\section{Kubo formula and spectral form of the linear response function}

\subsection{Premises and conventions}

A quantum system that starts in its ground state is driven by a time-dependent perturbation, and we seek the change of an expectation value to first order in the drive. SI units are used, $q>0$ is the elementary charge and $m_e$ the electron mass. A Fourier component of angular frequency $\omega$ varies in time as $e^{-i\omega t}$. The Hamiltonian is
\begin{equation}
H(t)=H_0+V(t),\qquad V(t)=B\,\varepsilon(t),
\label{eq:ham}
\end{equation}
and the observable is $A$. The premises are the following.

\begin{description}
\item[(P1)] $H_0$ is self-adjoint and independent of time. It has a complete orthonormal set of eigenstates, $H_0|n\rangle=E_n|n\rangle$, with finitely many states below any given energy. The state $|0\rangle$ belongs to the lowest level, which may be degenerate. The excitation frequencies are $\omega_n=(E_n-E_0)/\hbar\ge0$.
\item[(P2)] $A$ and $B$ are Hermitian, independent of time and bounded, with operator norms $\|A\|$ and $\|B\|$. Their matrix elements are written $A_{mn}=\langle m|A|n\rangle$ and $B_{mn}=\langle m|B|n\rangle$.
\item[(P3)] The drive $\varepsilon(t)$ is a prescribed, real, piecewise continuous function, and
\begin{equation}
S(t)=\int_{-\infty}^{t}|\varepsilon(t')|\,dt'
\label{eq:S}
\end{equation}
is finite at every finite $t$.
\item[(P4)] The system is closed, so that $i\hbar\,\partial_t|\psi\rangle=H(t)|\psi\rangle$. It starts in $|0\rangle$, in the sense that $e^{iH_0t/\hbar}|\psi(t)\rangle\to|0\rangle$ as $t\to-\infty$.
\end{description}

\subsection{The Kubo formula}

The motion generated by $H_0$ is transferred from the state to the operators by the interaction picture,
\begin{equation}
|\psi_I(t)\rangle=e^{iH_0t/\hbar}|\psi(t)\rangle,\qquad
A(t)=e^{iH_0t/\hbar}A\,e^{-iH_0t/\hbar},
\label{eq:picture}
\end{equation}
with $B(t)$ defined like $A(t)$. The transformation is unitary, so it preserves Hermiticity and norms. When $|\psi_I\rangle$ is differentiated, the derivative of the exponential cancels the term $H_0$ of the Schr\"odinger equation and leaves
\begin{equation}
i\hbar\,\partial_t|\psi_I(t)\rangle=\varepsilon(t)B(t)|\psi_I(t)\rangle,
\qquad |\psi_I(-\infty)\rangle=|0\rangle .
\label{eq:eom}
\end{equation}
The term of order $k$ in the Dyson series of this equation has a norm of at most $(\|B\|S/\hbar)^k/k!$. By (P2) and (P3) the series converges, and the solution with the stated initial condition exists. It stays normalized because $\varepsilon(t)B(t)$ is Hermitian.

For any fixed operator $Y$ define $G(Y,t)=\langle\psi_I(t)|Y|\psi_I(t)\rangle$. Equation~\eqref{eq:eom} supplies the derivative of the ket, and its adjoint supplies that of the bra with the opposite sign of $i$. The two contributions combine into a commutator,
\begin{equation}
\partial_tG(Y,t)=-\frac{i}{\hbar}\,\varepsilon(t)\,G\bigl([Y,B(t)],t\bigr).
\label{eq:dG}
\end{equation}
Integration from the remote past, where the state is $|0\rangle$, gives
\begin{equation}
G(Y,t)=\langle0|Y|0\rangle-\frac{i}{\hbar}\int_{-\infty}^{t}
\varepsilon(t')\,G\bigl([Y,B(t')],t'\bigr)\,dt' .
\label{eq:intG}
\end{equation}

The expectation value of the observable is $\langle A\rangle(t)=\langle\psi(t)|A|\psi(t)\rangle=G(A(t),t)$. We therefore hold $t$ fixed and put $Y=A(t)$ in Eq.~\eqref{eq:intG}. The first term becomes $A_{00}$, since the phase factors of the eigenstate $|0\rangle$ cancel between bra and ket. In the integrand we use Eq.~\eqref{eq:intG} a second time, now at time $t'$ and with $Y=[A(t),B(t')]$. The outcome is
\begin{equation}
\langle A\rangle(t)=A_{00}+\delta\langle A\rangle(t)+R(t),
\label{eq:split}
\end{equation}
where
\begin{equation}
\delta\langle A\rangle(t)=-\frac{i}{\hbar}\int_{-\infty}^{t}
\langle0|[A(t),B(t')]|0\rangle\,\varepsilon(t')\,dt'
\label{eq:kubo}
\end{equation}
and
\begin{equation}
R(t)=-\frac{1}{\hbar^2}\int_{-\infty}^{t}\!dt'\int_{-\infty}^{t'}\!dt''\,
\varepsilon(t')\varepsilon(t'')\,
G\bigl([[A(t),B(t')],B(t'')],t''\bigr).
\label{eq:rest}
\end{equation}

To bound $R$, note that the norm of a commutator is at most twice the product of the norms. The expectation value of the double commutator in a normalized state is thus at most $4\|A\|\|B\|^2$ in modulus. The integral of $|\varepsilon(t')\varepsilon(t'')|$ over $t''<t'<t$ is $S^2/2$, because the integrand is symmetric and the region is half of the full domain $t',t''<t$. Hence
\begin{equation}
|R(t)|\le\frac{2\|A\|\,\|B\|^2}{\hbar^2}\,S(t)^2 .
\label{eq:bound}
\end{equation}
If the drive is multiplied by a factor $s$, Eq.~\eqref{eq:kubo} is multiplied by $s$ and the bound by $s^2$. Equation~\eqref{eq:kubo} is therefore the whole first-order change of $\langle A\rangle$. It is the Kubo formula, and it expresses that change through the unperturbed state and the unperturbed motion of the operators.

\subsection{Response function and adiabatic switching}

From Eq.~\eqref{eq:picture},
\begin{equation}
[A(t),B(t')]=e^{iH_0t'/\hbar}\,[A(t-t'),B]\,e^{-iH_0t'/\hbar}.
\label{eq:shift}
\end{equation}
The outer exponentials cancel in the state $|0\rangle$, so the kernel of Eq.~\eqref{eq:kubo} is a function of the delay $\tau=t-t'$. With the unit step function $\theta$, the Kubo formula becomes a convolution,
\begin{align}
\delta\langle A\rangle(t)&=\int_0^\infty\chi_{AB}(\tau)\,\varepsilon(t-\tau)\,d\tau,
\label{eq:conv}\\
\chi_{AB}(\tau)&=-\frac{i}{\hbar}\,\theta(\tau)\,\langle0|[A(\tau),B]|0\rangle .
\label{eq:chi}
\end{align}
The step function records that the drive at later times does not enter the response at time $t$. The kernel $\chi_{AB}$ is real, because the commutator of two Hermitian operators is anti-Hermitian and has an imaginary expectation value. It is also bounded, with $|\chi_{AB}|\le2\|A\|\|B\|/\hbar$.

A periodic drive of constant amplitude violates (P3). We switch it on adiabatically, at a rate $\eta>0$:
\begin{equation}
\varepsilon(t)=\hat\varepsilon\,e^{\eta t}\cos\omega t
=\hat\varepsilon\,\mathrm{Re}\,e^{-i\zeta t},\qquad \zeta=\omega+i\eta .
\label{eq:drive}
\end{equation}
Here $\hat\varepsilon>0$ is the amplitude at $t=0$. Now $S(t)\le\hat\varepsilon e^{\eta t}/\eta$, and (P3) holds. Insert Eq.~\eqref{eq:drive} into Eq.~\eqref{eq:conv}. Since $\chi_{AB}$ is real, the real part can be taken outside the integral, and the factor $e^{-i\zeta t}$ does not depend on $\tau$. This gives
\begin{equation}
\delta\langle A\rangle(t)=\hat\varepsilon\,\mathrm{Re}
\bigl[\langle\!\langle A;B\rangle\!\rangle_\zeta\,e^{-i\zeta t}\bigr],
\label{eq:harm}
\end{equation}
with the linear response function
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle_\zeta=\int_0^\infty\chi_{AB}(\tau)\,e^{i\zeta\tau}\,d\tau .
\label{eq:def}
\end{equation}
The integral converges absolutely for $\eta>0$, because the kernel is bounded and $|e^{i\zeta\tau}|=e^{-\eta\tau}$. The switching thus places the frequency in the upper half of the complex plane.

For this drive the bound \eqref{eq:bound} is proportional to $\hat\varepsilon^2e^{2\eta t}/\eta^2$, which fixes the order of the limits. The term linear in $\hat\varepsilon$ is extracted at fixed $\eta$, and the limit $\eta\to0^+$ is taken afterwards in its coefficient.

\subsection{Spectral form}

Insert the resolution of the identity $\sum_n|n\rangle\langle n|=1$ between the two operators in each term of the commutator. Equation~\eqref{eq:picture} gives $\langle0|A(\tau)|n\rangle=A_{0n}e^{-i\omega_n\tau}$ and $\langle n|A(\tau)|0\rangle=A_{n0}e^{i\omega_n\tau}$, so that
\begin{equation}
\chi_{AB}(\tau)=-\frac{i}{\hbar}\,\theta(\tau)\sum_n
\bigl(A_{0n}B_{n0}\,e^{-i\omega_n\tau}-B_{0n}A_{n0}\,e^{i\omega_n\tau}\bigr).
\label{eq:chisum}
\end{equation}
The sum converges absolutely and uniformly in $\tau$. Indeed, the Cauchy--Schwarz inequality and completeness yield
\begin{equation}
\sum_n|A_{0n}B_{n0}|\le\sqrt{\langle0|A^2|0\rangle\langle0|B^2|0\rangle}\le\|A\|\,\|B\| .
\label{eq:cs}
\end{equation}
The series may therefore be integrated term by term in Eq.~\eqref{eq:def}. Each term requires one of the two integrals
\begin{equation}
\int_0^\infty e^{i(\zeta\mp\omega_n)\tau}\,d\tau=\frac{i}{\zeta\mp\omega_n},
\label{eq:laplace}
\end{equation}
whose upper limit contributes nothing because $\eta>0$. The factor $i$ combines with the prefactor $-i/\hbar$ to give $1/\hbar$. The two terms with $n=0$ both equal $A_{00}B_{00}/\zeta$ and cancel. What remains is
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle_\zeta=\frac{1}{\hbar}\sum_{n\ne0}
\left[\frac{A_{0n}B_{n0}}{\zeta-\omega_n}-\frac{B_{0n}A_{n0}}{\zeta+\omega_n}\right].
\label{eq:spectral}
\end{equation}

If the ground level is degenerate, each of its other states has $\omega_n=0$ and contributes $(A_{0n}B_{n0}-B_{0n}A_{n0})/(\hbar\zeta)$. These terms vanish under a further premise, which we adopt from here on.

\begin{description}
\item[(P5)] $B$ has no matrix element between $|0\rangle$ and any other state of the ground level.
\end{description}

A nondegenerate ground state satisfies (P5) trivially. We write $n>0$ for the states with $\omega_n>0$.

Let the real frequency $\omega$ differ from all $\pm\omega_n$ with $n>0$. By (P1) these frequencies have no finite point of accumulation, so $\omega$ lies at a distance $\Delta>0$ from the nearest of them. Every denominator then has a modulus of at least $\Delta$, whatever the value of $\eta$. With Eq.~\eqref{eq:cs}, the theorem of dominated convergence allows the limit $\eta\to0^+$ to be taken under the sum:
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle_\omega=\frac{1}{\hbar}\sum_{n>0}
\left[\frac{\langle0|A|n\rangle\langle n|B|0\rangle}{\omega-\omega_n}
-\frac{\langle0|B|n\rangle\langle n|A|0\rangle}{\omega+\omega_n}\right].
\label{eq:real}
\end{equation}
This is the spectral form of the linear response function, valid under (P1)--(P5) at real frequencies off resonance. For $\omega>0$ we call the first term in the bracket resonant and the second antiresonant.

\subsection{Poles, symmetry and static limit}

The sum \eqref{eq:spectral} converges uniformly on every closed bounded set that avoids the points $\pm\omega_n$. It therefore continues the response function to a meromorphic function of $\zeta$, whose poles are simple and lie on the real axis. The residue at an excitation frequency $\Omega$ is $\hbar^{-1}\sum A_{0n}B_{n0}$, summed over the states with $\omega_n=\Omega$. The poles thus give excitation energies of $H_0$, and the residues give products of transition matrix elements.

Replacing $\omega$ by $-\omega$ in Eq.~\eqref{eq:real} exchanges the two numerators. Complex conjugation does the same, since $(A_{0n}B_{n0})^*=B_{0n}A_{n0}$, and so does the exchange of $A$ and $B$. Hence
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle_{-\omega}
=\langle\!\langle A;B\rangle\!\rangle_\omega^{*}
=\langle\!\langle B;A\rangle\!\rangle_\omega .
\label{eq:sym}
\end{equation}
In particular, $\langle\!\langle B;B\rangle\!\rangle_\omega$ is real and even in $\omega$ off resonance.

For a nondegenerate ground state, let $E(a,b)$ be the lowest eigenvalue of $H_0+aA+bB$ with real constants $a$ and $b$. Its second-order term in Rayleigh--Schr\"odinger perturbation theory is $-\sum_{n>0}|aA_{n0}+bB_{n0}|^2/(\hbar\omega_n)$. The coefficient of $ab$ in this term coincides with Eq.~\eqref{eq:real} at $\omega=0$:
\begin{equation}
\langle\!\langle A;B\rangle\!\rangle_0
=-\frac{2}{\hbar}\sum_{n>0}\frac{\mathrm{Re}\,(A_{0n}B_{n0})}{\omega_n}
=\left.\frac{\partial^2E}{\partial a\,\partial b}\right|_{a=b=0}.
\label{eq:static}
\end{equation}
The static response function is thus a second derivative of the ground-state energy.

\subsection{Dipole polarizability and oscillator strengths}

Consider $N$ electrons around a nucleus fixed at the origin, with
\begin{equation}
H_0=\sum_{k=1}^{N}\frac{\mathbf p_k^2}{2m_e}+U .
\label{eq:atom}
\end{equation}
We take $U$ to depend on positions and spins and to be at most linear in the momenta, which admits a spin--orbit term. We further take $H_0$ to satisfy (P1) and to be invariant under inversion, with all states of the ground level of one parity. The electrons are confined to a sphere of arbitrarily large radius $L$ about the nucleus, on whose wall the wave functions vanish. The dipole component $\mu=-q\sum_kz_k$ then obeys $\|\mu\|\le NqL$ and satisfies (P2). It is odd under inversion, so all its matrix elements within the ground level vanish. This establishes (P5) and gives $\mu_{00}=0$.

The drive is a uniform electric field $\varepsilon(t)$ along $z$, with the electric-dipole coupling $V=-\mu\,\varepsilon(t)$. Thus $A=\mu$ and $B=-\mu$. The polarizability $\alpha(\omega)$ is defined by $\delta\langle\mu\rangle=\alpha(\omega)\,\hat\varepsilon\cos\omega t$ in the limit $\eta\to0^+$. The response function is linear in $B$ and here real, so Eqs.~\eqref{eq:harm} and \eqref{eq:real} give
\begin{equation}
\alpha(\omega)=-\langle\!\langle\mu;\mu\rangle\!\rangle_\omega
=\frac{1}{\hbar}\sum_{n>0}|\mu_{n0}|^2
\left[\frac{1}{\omega_n-\omega}+\frac{1}{\omega_n+\omega}\right].
\label{eq:alpha}
\end{equation}
Over a common denominator the bracket is $2\omega_n/(\omega_n^2-\omega^2)$. We define the dimensionless oscillator strength of the state $n$, for polarization along $z$, by
\begin{equation}
f_n=\frac{2m_e\omega_n}{\hbar q^2}\,|\mu_{n0}|^2\ge0 ,
\label{eq:f}
\end{equation}
and obtain
\begin{equation}
\alpha(\omega)=\frac{q^2}{m_e}\sum_{n>0}\frac{f_n}{\omega_n^2-\omega^2}.
\label{eq:alphaf}
\end{equation}
In atomic units, $\hbar=q=m_e=4\pi\epsilon_0=1$, the prefactor is one. The atomic unit (a.u.) of polarizability is $4\pi\epsilon_0a_0^3$, where $\epsilon_0$ is the vacuum permittivity and $a_0$ the Bohr radius.

The strengths obey a sum rule. The kinetic energy contributes $(i\hbar q/m_e)\sum_kp_{z,k}$ to $[H_0,\mu]$. The commutator $[U,\mu]$ contains no momentum and so commutes with $\mu$. With $[z_k,p_{z,l}]=i\hbar\delta_{kl}$ it follows that $[\mu,[H_0,\mu]]=N\hbar^2q^2/m_e$. The same double commutator equals $2\mu H_0\mu-\mu^2H_0-H_0\mu^2$. In this form its ground-state expectation value is $2\hbar\sum_n\omega_n|\mu_{n0}|^2$, by completeness. Equating the two results gives the Thomas--Reiche--Kuhn sum rule,
\begin{equation}
\sum_{n>0}f_n=N .
\label{eq:trk}
\end{equation}

The sum rule bounds the error of a truncated spectral sum. Let a set $D$ of states carry the total strength $F$, and let $\alpha_D$ be its contribution to Eq.~\eqref{eq:alphaf}. Suppose that every other state with $f_n>0$ has $\omega_n\ge\omega_c$, and that $0\le\omega<\omega_c$. Each omitted term is then positive and at most $(q^2/m_e)f_n/(\omega_c^2-\omega^2)$. The omitted strengths add up to $N-F$, so
\begin{equation}
0\le\alpha(\omega)-\alpha_D(\omega)\le\frac{q^2}{m_e}\,\frac{N-F}{\omega_c^2-\omega^2}.
\label{eq:tail}
\end{equation}

\subsection{Illustration: a model sodium atom at 1064 nm}

We model the sodium atom by one active electron, $N=1$, with $U=U_0(r)+\xi\,\mathbf l\cdot\mathbf s$. Here $U_0$ is the central potential of a rigid core, $\mathbf l$ and $\mathbf s$ are the orbital and spin angular momenta, and $\xi$ is a constant. The ground level is taken to be an $s$ level, whose two states have spin projections $m_s=\pm1/2$ and even parity. The lowest $p$ level is split into $j=1/2$ and $j=3/2$. The transitions to these two levels are the lines D$_1$ and D$_2$ of the model, and their upper states form the set $D$.

We assume vacuum wavelengths of 590 nm for D$_1$ and 589 nm for D$_2$, and a total strength $F=0.95$ for the doublet. We also assume that all other dipole transitions from the ground level lie at wavelengths of 350 nm or less, which sets $\hbar\omega_c$ to 3.54 eV. The results below rest on these assumed parameters and are those of the model.

Because $\xi$ is constant, both $p$ levels share one radial function. The operator $\mu$ does not act on spin, and it turns an $s$ orbital into a function with $l=1$ and $m_l=0$. The part of $\mu|0\rangle$ within the doublet is therefore $d\,|p,m_l=0,m_s\rangle$, with a single orbital matrix element $d$ that we choose real and positive. The squared Clebsch--Gordan coefficients of this state are $1/3$ for $j=1/2$ and $2/3$ for $j=3/2$, for either sign of $m_s$. Both ground states thus have the same $\alpha_D$, with
\begin{equation}
|\mu_{1/2}|^2=\tfrac13d^2,\qquad|\mu_{3/2}|^2=\tfrac23d^2 .
\label{eq:weights}
\end{equation}
Inserting these into Eq.~\eqref{eq:f} and requiring $f_{1/2}+f_{3/2}=F$ gives
\begin{equation}
d^2=\frac{3\hbar q^2F}{2m_eW},\qquad
f_{1/2}=\frac{\omega_{1/2}}{W}F,\qquad
f_{3/2}=\frac{2\omega_{3/2}}{W}F,
\label{eq:doublet}
\end{equation}
where $W=\omega_{1/2}+2\omega_{3/2}$. The matrix element is $d=2.48\,qa_0$.

Light of vacuum wavelength 1064 nm has a photon energy of 1.165 eV. This lies below both lines, so Eq.~\eqref{eq:alpha} applies. Its terms are listed below, with the last three columns in atomic units.

\begin{center}
\begin{tabular}{lccccc}
\hline
Line & $\hbar\omega_j$ (eV) & $f_j$ & Resonant & Antiresonant & Sum\\
\hline
D$_1$ & 2.101 & 0.316 & 59.5 & 17.1 & 76.6\\
D$_2$ & 2.105 & 0.634 & 118.6 & 34.1 & 152.7\\
\hline
\end{tabular}
\end{center}

Together the two lines give
\begin{equation}
\alpha_D(\omega)=\frac{q^2}{m_e}\left[\frac{f_{1/2}}{\omega_{1/2}^2-\omega^2}
+\frac{f_{3/2}}{\omega_{3/2}^2-\omega^2}\right]=229.3\ \text{a.u.},
\label{eq:result}
\end{equation}
or a polarizability volume $\alpha_D/(4\pi\epsilon_0)$ of 34.0 \AA$^3$. This is 1.44 times the static value of 158.9 a.u. The antiresonant terms supply 22.3 percent of it. For a finite switching time $1/\eta$ of 1 ps, Eq.~\eqref{eq:spectral} replaces $\omega$ by $\omega+i\eta$ in Eq.~\eqref{eq:result}. The modulus of the resulting change is 0.050 percent of $\alpha_D$.

The resonant and antiresonant terms each supply half of the static value, but as the frequency rises toward the D lines the former grow steeply while the latter fall slowly. The figure shows both parts and their sum $\alpha_D$ against the photon energy below the doublet, for the assumed line positions, $F=0.95$ and $\eta\to0^+$. At the marked wavelength of 1064 nm, the resonant terms alone give only 178.1 of the total 229.3 a.u.

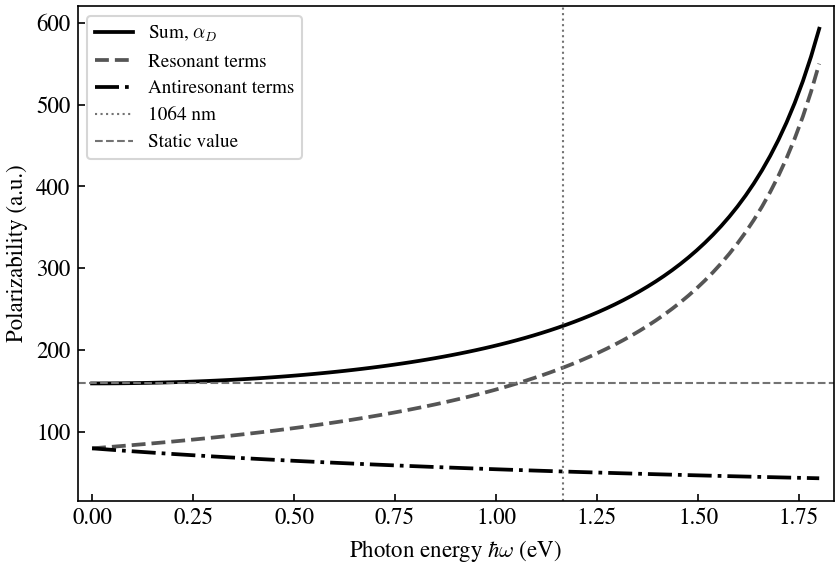

By Eq.~\eqref{eq:tail}, all other transitions add at most 3.3 a.u., which is 1.4 percent of the doublet's contribution. The D lines therefore dominate the response of the model, and its full polarizability at 1064 nm lies between 229.3 and 232.6 a.u. Since this value is positive, the first-order induced dipole oscillates in phase with the field.